# Yaw stiffness and yaw frequency of a square bump array

I treat a rigid square die that floats on an $n\times n$ array of molten solder joints with pitch $p$. The axes $x,y$ lie in the die plane with their origin at the array centre, and $z$ points from the substrate to the die. The yaw angle $\theta$ is a rotation about $z$, in radians, positive from $x$ towards $y$.

My premises are these.

- The pads are equal circles, fully wetted, and the contact lines stay pinned to their rims.
- The die stays horizontal and at fixed height, so that it has two lateral coordinates $X,Y$ and the yaw $\theta$.
- Each joint keeps its volume and takes its equilibrium shape at every instant. Its energy is the surface tension $\gamma$ times its free area.
- Gravity, viscosity and the inertia of the liquid are left out.
- Displacements are small, and I keep the energy to second order in them.

I start from one joint, sum over the array, add the inertia of the die, and then put in numbers.

## Problem 1. Lateral stiffness of one joint

A joint has the axisymmetric profile $R(z)$ between pads at $z=z_1$ and $z=z_2$. This shape is a minimum of the area at fixed volume. The upper pad is moved sideways by $s$. Find the stiffness $k$ in $E=E_0+\tfrac12ks^2$.

### Solution

I slice the joint horizontally. To first order in $s$, the sideways motion of the upper rim excites the part of the surface displacement that varies as $\cos\varphi$, where $\varphi$ is the azimuth from the direction of motion. Such a displacement shifts each circular slice as a whole. I call the shift $c(z)$, with $c(z_1)=0$ and $c(z_2)=s$.

Any other change of shape is a change $w(\varphi,z)$ of the slice radius that has no first harmonic in $\varphi$ and vanishes at the rims. I can set it to zero, for three reasons:

1. The terms linear in $w$ vanish at fixed volume, because the starting shape is an equilibrium.
2. The products of $c$ and $w$ integrate to zero over $\varphi$, because $w$ has no first harmonic.
3. The terms quadratic in $w$ are not negative, because the starting shape is a minimum.

Shifting the slices leaves their areas unchanged, so the volume is conserved. The surface is now
$$\mathbf r=(R\cos\varphi+c,\;R\sin\varphi,\;z).$$
Its tangent vectors are
$$\mathbf r_\varphi=(-R\sin\varphi,\,R\cos\varphi,\,0),\qquad \mathbf r_z=(R'\cos\varphi+c',\,R'\sin\varphi,\,1),$$
where a prime means $d/dz$. The length of their cross product gives the area element
$$dA=R\sqrt{1+(R'+c'\cos\varphi)^2}\;d\varphi\,dz.$$

I expand the root in $c'$. The linear term carries $\cos\varphi$ and integrates to zero. The quadratic term is
$$\frac{R\,c'^2\cos^2\varphi}{2(1+R'^2)^{3/2}},$$
and the integral of $\cos^2\varphi$ over a full turn is $\pi$. Hence
$$E-E_0=\frac12\int_{z_1}^{z_2}g(z)\,c'^2\,dz,\qquad g(z)=\frac{\pi\gamma R}{(1+R'^2)^{3/2}}.$$

This is the energy of thin shear springs in series. The shift $c(z)$ adjusts itself to make the energy smallest at given $s$. The Cauchy–Schwarz inequality gives
$$s^2=\left(\int c'\,dz\right)^2\le\int g\,c'^2\,dz\;\int\frac{dz}{g},$$
with equality when $g\,c'$ is constant along the joint. That constant is the lateral force. The minimum energy is therefore $\tfrac12s^2/\int dz/g$, and
$$\boxed{\frac1k=\frac1{\pi\gamma}\int_{z_1}^{z_2}\frac{(1+R'^2)^{3/2}}{R}\,dz.}$$

The joint is axisymmetric, so $k$ is the same for every lateral direction. For a shift with components $s_x,s_y$ the energy is $\tfrac12k(s_x^2+s_y^2)$.

## Problem 2. A joint shaped as a spherical zone

Both pads have radius $a$ and their separation is $h$. The free surface is part of a sphere centred midway between the pads. Show that this shape is an equilibrium without vertical force on the die, and find $k$.

### Solution

The sphere has radius
$$\rho=\sqrt{a^2+h^2/4}.$$
I complete the free surface with the two spherical caps that lie beyond the pads, and I let each cap move rigidly with its pad. The completed surface encloses the liquid and the two caps, so its volume is fixed.

By the isoperimetric theorem, a sphere has the least area among closed surfaces of given volume. The cap areas are constant. The spherical zone therefore has the least free area among neighbouring shapes, and this remains true when the pad separation is allowed to change. The energy is stationary in $h$, so the vertical force is zero. The shape also meets the minimum condition of Problem 1.

I put $z=0$ at the sphere centre. Then
$$R^2=\rho^2-z^2,\qquad R'=-\frac zR,\qquad 1+R'^2=\frac{\rho^2}{R^2}.$$
The integral of Problem 1 becomes
$$J=\int_{-h/2}^{h/2}\frac{\rho^3}{(\rho^2-z^2)^2}\,dz.$$
With $t=z/\rho$ and $\beta=h/(2\rho)$ this is
$$J=\int_{-\beta}^{\beta}\frac{dt}{(1-t^2)^2}=\left[\frac{t}{2(1-t^2)}+\frac12\,\mathrm{artanh}\,t\right]_{-\beta}^{\beta}.$$
The antiderivative is confirmed by differentiation: its first part gives $(1+t^2)/[2(1-t^2)^2]$, its second part gives $(1-t^2)/[2(1-t^2)^2]$, and the sum is the integrand. Thus
$$\boxed{k=\frac{\pi\gamma}{J},\qquad J=\frac{\beta}{1-\beta^2}+\mathrm{artanh}\,\beta.}$$

The stiffness depends on $\gamma$ and on the ratio $h/a$. If I enlarge the joint without changing its proportions, $k$ stays the same.

## Problem 3. From one joint to the array

The die makes a small motion $(X,Y,\theta)$. Joint $i$ sits at $(x_i,y_i)$. Write the energy of the array and show that yaw separates from lateral motion.

### Solution

The motion does two things to an upper pad. It shifts the pad centre, and it turns the pad by $\theta$ about that centre.

The turn maps the circular rim onto itself. The equilibrium area of the liquid is fixed by its volume and by the two rim curves, and none of these has changed. The turn therefore costs no energy, and a molten joint on circular pads has no torsional stiffness about its own axis.

The shift of the pad centre is, to first order,
$$\mathbf d_i=(X-\theta y_i,\;Y+\theta x_i).$$
The second-order part of the shift enters the energy at third order or higher, since the energy of a joint starts with the square of the shift. For the $n^2$ joints I obtain
$$E-E_0=\frac k2\sum_i\left[(X-\theta y_i)^2+(Y+\theta x_i)^2\right].$$
Expanding the squares gives
$$E-E_0=\frac k2\left[n^2(X^2+Y^2)+2\theta\Big(Y\sum_ix_i-X\sum_iy_i\Big)+\theta^2\sum_i(x_i^2+y_i^2)\right].$$

The origin is the array centre, so $\sum x_i=\sum y_i=0$ and the mixed terms drop out. What remains is
$$E-E_0=\tfrac12K_x(X^2+Y^2)+\tfrac12K_\theta\theta^2,$$
$$\boxed{K_x=n^2k,\qquad K_\theta=k\sum_i(x_i^2+y_i^2).}$$

A joint contributes to the yaw stiffness in proportion to the square of its distance from the centre.

## Problem 4. The lattice sum

Evaluate $K_\theta$ for the square array.

### Solution

I number the columns $i=0,\dots,n-1$, so that
$$x_i=\left(i-\frac{n-1}2\right)p.$$
For one row I need the sum of the squares. With $\sum i=n(n-1)/2$ and $\sum i^2=n(n-1)(2n-1)/6$,
$$\sum_{i=0}^{n-1}\left(i-\frac{n-1}2\right)^2=\frac{n(n-1)(2n-1)}6-\frac{n(n-1)^2}4.$$
I take out the common factor:
$$\frac{n(n-1)}{12}\left[(4n-2)-(3n-3)\right]=\frac{n(n^2-1)}{12}.$$

In the full array this sum occurs $n$ times for the $x$ coordinates and $n$ times for the $y$ coordinates. Hence
$$\sum_i(x_i^2+y_i^2)=2n\,\frac{n(n^2-1)}{12}\,p^2=\frac{n^2(n^2-1)}6\,p^2,$$
and
$$\boxed{K_\theta=\frac{k\,n^2p^2(n^2-1)}6.}$$

Two small arrays check the factor. For $n=1$ the single joint lies on the yaw axis and the formula gives zero. For $n=2$ four joints lie at squared distance $p^2/2$, which makes $2kp^2$; the formula gives $4\cdot3\,kp^2/6=2kp^2$.

I also define the root-mean-square distance of the joints from the centre,
$$r_a=p\sqrt{\frac{n^2-1}6},$$
so that $K_\theta=K_xr_a^2$. A yaw offset $\theta_0$ stores the same energy as a lateral offset $r_a\theta_0$.

## Problem 5. The two frequencies

The die is a uniform thin square of mass $m$ and side $L=np$, centred on the array. Find its lateral and yaw frequencies and their ratio.

### Solution

The moment of inertia about the vertical axis through the centre is
$$I_z=\frac m{L^2}\int_{-L/2}^{L/2}\!\int_{-L/2}^{L/2}(x^2+y^2)\,dx\,dy.$$
Each of the two terms contributes $mL^2/12$, so
$$I_z=\frac{mL^2}6=\frac{m\,n^2p^2}6.$$

The centre of mass lies on the yaw axis, so the kinetic energy has no mixed terms either:
$$T=\tfrac12m(\dot X^2+\dot Y^2)+\tfrac12I_z\dot\theta^2.$$
The equations of motion are $m\ddot X=-K_xX$, the same for $Y$, and $I_z\ddot\theta=-K_\theta\theta$. The angular frequencies follow:
$$\omega_x^2=\frac{K_x}m=\frac{n^2k}m,$$
$$\omega_\theta^2=\frac{K_\theta}{I_z}=\frac{k\,n^2p^2(n^2-1)/6}{m\,n^2p^2/6}=\frac{(n^2-1)k}m.$$
Their ratio is
$$\boxed{\eta=\frac{\omega_\theta}{\omega_x}=\sqrt{1-\frac1{n^2}}.}$$

Stiffness, mass and pitch have cancelled. For this die the ratio depends on the number of joints along a side and on nothing else in the model.

## Problem 6. Where the missing $1/n^2$ sits

Explain why yaw is slower than lateral motion. Then find the die side that makes the two frequencies equal.

### Solution

I cut the die into $n^2$ square cells of side $p$, each centred on one joint and each of mass $m/n^2$. By the parallel-axis theorem, the inertia of the die is
$$I_z=\sum_i\frac m{n^2}\left(x_i^2+y_i^2+\frac{p^2}6\right)=m\left(r_a^2+\frac{p^2}6\right).$$
The first term is the inertia the die would have with the mass of each cell gathered at its joint. With this term alone, $\omega_\theta^2$ would be $K_xr_a^2/(mr_a^2)=\omega_x^2$.

The second term comes from the turning of each cell about its own centre. By Problem 3 the joint beneath it offers no stiffness against that turning. The cell adds inertia without adding stiffness, and $\omega_\theta^2$ is lowered by the factor
$$\eta^2=\frac{r_a^2}{r_a^2+p^2/6}=\frac{n^2-1}{n^2}.$$

This also tells me what would restore equality. Suppose each joint had an additional torsional stiffness $\kappa$ about its own axis. The array would gain $n^2\kappa$, and the frequencies would agree when
$$\frac{K_\theta+n^2\kappa}{I_z}=\frac{n^2k}m\quad\Longrightarrow\quad\kappa=\frac{kp^2}6.$$

Without torsional stiffness I can change the die side instead. For a side $L$ that is not tied to $np$, the inertia is $mL^2/6$ and
$$\frac{\omega_\theta}{\omega_x}=\frac pL\sqrt{n^2-1}.$$
The frequencies are equal at
$$\boxed{L_=\,=p\sqrt{n^2-1},}$$
which is shorter than $np$. A larger die yaws more slowly than it moves sideways, and a smaller die yaws faster.

Every curve reaches equal frequencies at a side shorter than $np$, and this crossing moves towards $np$ as $n$ grows. Plotted is the ratio $\omega_\theta/\omega_x$ against $L/(np)$, with $n$ held at 2, 3 and 10 in turn. At $L=np$ each curve has the value $\eta$ of Problem 5.

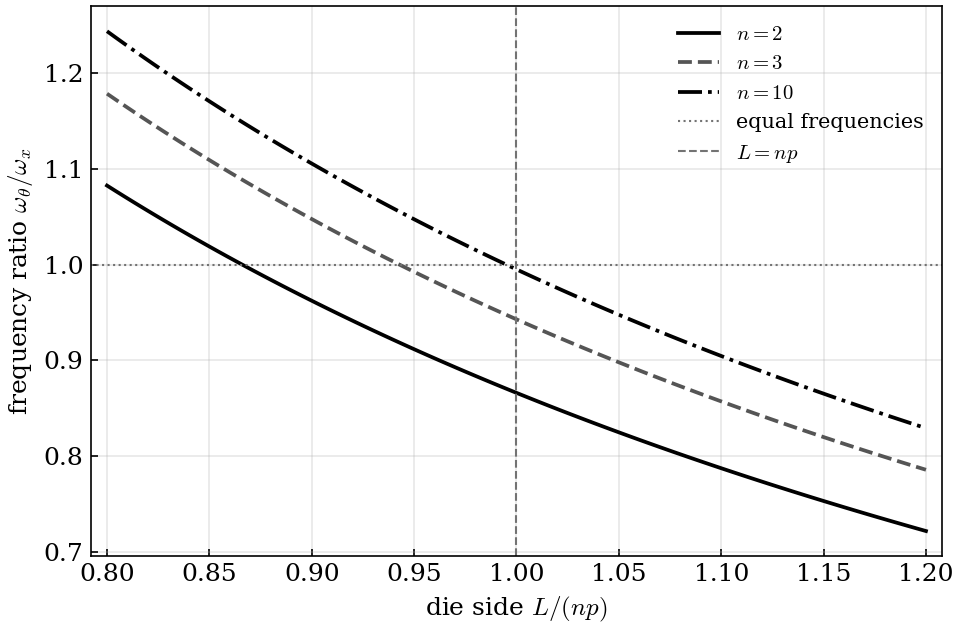

## Problem 7. How long the two motions stay in step

A die with side $np$ and $n\ge2$ is released from rest with a lateral offset $X_0$ and a yaw offset $\theta_0$. After how many lateral periods does yaw lag by half a cycle?

### Solution

The undamped motions are
$$X=X_0\cos\omega_xt,\qquad\theta=\theta_0\cos\omega_\theta t.$$
The phase lag is $(\omega_x-\omega_\theta)t$, and it reaches $\pi$ at
$$t_\pi=\frac{\pi}{\omega_x-\omega_\theta}.$$
The number of lateral periods up to this time is
$$\nu=\frac{\omega_xt_\pi}{2\pi}=\frac1{2(1-\eta)}.$$
Since $(1-\eta)(1+\eta)=1-\eta^2=1/n^2$, I can write it as
$$\boxed{\nu=\frac{n^2(1+\eta)}2.}$$
Because $\eta<1$, this number is below $n^2$, the number of joints, and it approaches $n^2$ in ratio as $n$ grows.

## Problem 8. A Sn-Ag flip-chip array

A flip-chip die rests on a 10 by 10 array of molten Sn-Ag joints at a pitch of 150 µm. Its side is $np$. Find the yaw stiffness, both frequencies and their ratio.

### Solution

The ratio needs $n$ alone:
$$\eta=\sqrt{1-1/n^2},$$
which is 0.99499. Yaw is slower than lateral motion by 0.501 percent.

For the stiffness and the frequencies I need a model joint and a model die. I assume a surface tension of 0.5 N/m, a pad radius of 40 µm, a pad separation of 60 µm and a die mass of 1.5 mg. The absolute values below belong to this model.

**The joint.** The sphere radius is $\rho=$ 50 µm. The widest part of a joint is $2\rho$ across, which is less than the pitch, so neighbouring joints do not touch. With $\beta=$ 0.600, Problem 2 gives $J=$ 1.63 and $k=$ 0.963 N/m.

The adjustment of $c(z)$ in Problem 1 matters here. If I forced a uniform shear $c'=s/h$ on the joint, its stiffness would come out 1.07 times as large.

**The array.** I put $k$ into $K_x=n^2k$ and $K_\theta=kn^2p^2(n^2-1)/6$. The die side is 1500 µm, and $I_z=mL^2/6$ supplies the inertia. The ordinary frequencies are $f=\omega/2\pi$.

| Quantity | Value | Unit |
|---|---:|---|
| Lateral stiffness $K_x$ | 96.3 | N/m |
| Yaw stiffness $K_\theta$ | 3.58 × 10⁻⁵ | N m/rad |
| Moment of inertia $I_z$ | 5.62 × 10⁻¹³ | kg m² |
| Lateral frequency $f_x$ | 1275.4 | Hz |
| Yaw frequency $f_\theta$ | 1269.0 | Hz |

The quotient of the last two rows reproduces $\eta$. A different surface tension, joint shape or die mass would move both frequencies by the same factor.

**A placement error.** I assume that the die is set down with a yaw offset of 0.005 rad. The restoring torque has magnitude $K_\theta\theta_0=$ 1.79 × 10⁻⁷ N m. A corner joint lies at the distance $(n-1)p/\sqrt2$ from the centre, so its upper pad is displaced by 4.77 µm. The array stores as much energy as it would for a lateral offset $r_a\theta_0=$ 3.05 µm.

**Keeping step.** By Problem 7, yaw lags by half a cycle after 99.7 lateral periods, or 78.2 ms in the undamped model. The two frequencies would coincide for a die side of 1492.5 µm. That is 7.52 µm shorter than the side $np$.